# How many tries does a single-photon supply need?

A silicon pair source emits a two-mode squeezed vacuum into one signal mode and one idler mode. With mean pair number $\mu$ per bin, the probability of $n$ pairs is

$$P_n=\frac{\mu^n}{(1+\mu)^{n+1}}.$$

A perfect number-resolving idler detector accepts $n=1$, with probability $p=\mu/(1+\mu)^2$; let $q=1-p$. Bins are independent, and switching and the signal path outside the loop are lossless.

## Brightness

**Predict:** does stronger pumping keep raising $p$?

No. Since

$$\frac14-p=\frac{(1-\mu)^2}{4(1+\mu)^2}\ge 0,$$

the maximum is $p=1/4$, at the crossover $\mu=1$. On either side:

- $\mu\ll1$: $p=\mu-2\mu^2+\dots$ (pairs are scarce)
- $\mu\gg1$: $p=1/\mu-2/\mu^2+\dots$ (multiple pairs dominate)

## Number of tries, no storage loss

At least one of $N$ tries succeeds with probability $S_N=1-q^N$.

- $Np\ll1$: $S_N=Np-\tfrac12N(N-1)p^2+\dots$
- $N\gg N_c$: the failure $q^N=e^{-N/N_c}$ is small, with crossover $N_c=1/\ln(1/q)$.

To exceed a target $T$, $N$ must exceed $N_c\ln[1/(1-T)]$. For weak pumping, $N_c=1/\mu+3/2+O(\mu)$; for strong pumping, replace $\mu$ by $1/\mu$.

**Predict:** how many tries exceed 99 % at $\mu=1$?

The bound is 16.008, so 17 sources or bins are needed. There $N_c=$ 3.48. With 40 bins, the failure probability is 1.01 × 10⁻⁵.

## Storage loss

Let the loop delay equal the bin period $\tau$, and let the loss rate be $\gamma$. Success is dimensionless, so it depends on $\tau$ and $\gamma$ through $\gamma\tau$ alone, besides $\mu$ and $N$. One pass transmits $\eta=e^{-\gamma\tau}$ and loses $\varepsilon=1-\eta$.

**Predict:** which heralded photon should be kept?

The latest: it makes the fewest passes. It is $k$ bins old with probability $pq^k$, hence

$$S_N=\sum_{k=0}^{N-1}p(q\eta)^k=S_\infty\left[1-(q\eta)^N\right],\qquad S_\infty=\frac{1}{1+\varepsilon q/p}.$$

Raising $p$ makes the latest herald younger, so $\mu=1$ remains best. There $q/p=3$, and:

- $\varepsilon\to0$, fixed $N$: $S_N=1-q^N-\varepsilon A_N+\dots$, where $A_N=(q-q^N)/p-(N-1)q^N$ tends to 3 for large $N$.
- $\eta\to0$, $N\ge2$: $S_N=p+pq\eta+\dots$; the last two bins supply these terms.
- $N\to\infty$: success saturates at $S_\infty=1/(1+3\varepsilon)$, which falls to one half at the crossover $\varepsilon=1/3$.

The total failure splits into loss and shortage of bins:

$$1-S_N=(1-S_\infty)+S_\infty(q\eta)^N.$$

For $3\varepsilon<1$, the two parts are equal at

$$N_\times=\frac{\ln[1/(3\varepsilon)]}{\ln[1/(q\eta)]}.$$

## Forty bins in one loop

Take an assumed $\tau=$ 10 ns and an assumed $\gamma=$ 0.002 ns⁻¹, with $\mu=1$.

| Model quantity | Value |
|---|---|
| Supply period $N\tau$ | 400 ns |
| Loss per pass $\varepsilon$ | 1.98 % |
| Crossover $N_\times$ | 9.18 |
| Success with 40 bins | 94.4 % |
| Ceiling $S_\infty$ | 94.4 % |

**Predict:** would more bins reach 99 %?

No: the ceiling lies below the target. Solving $S_N=T$ for 40 bins shows that the loss per pass must fall below 0.336 %.

$N$, the number of bins, is varied at fixed $\mu=1$, $\tau=$ 10 ns and $\gamma=$ 0.002 ns⁻¹, and the curves show the total failure and its two parts on a logarithmic scale. The shortage of bins dominates below $N_\times=$ 9.18 and loss dominates above it. The total then levels off at 5.61 %, well above the 1 % that the target allows.

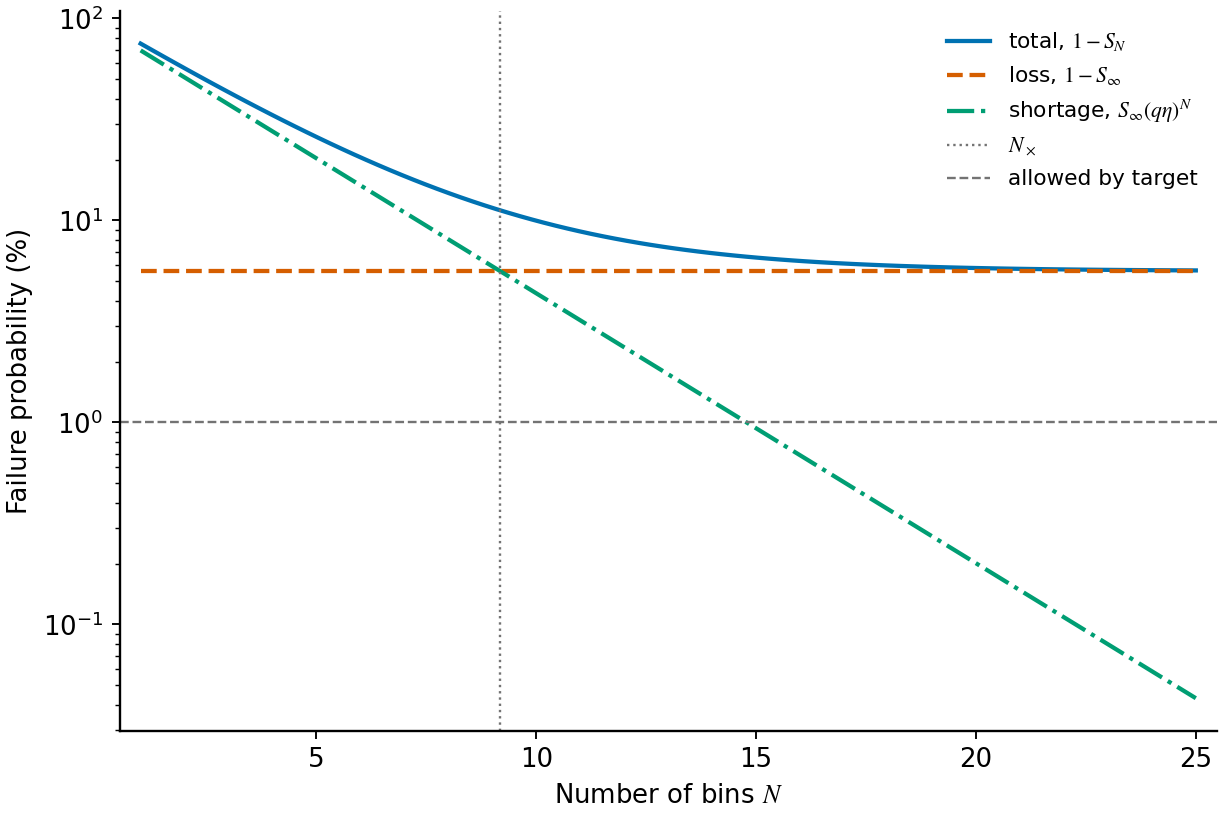

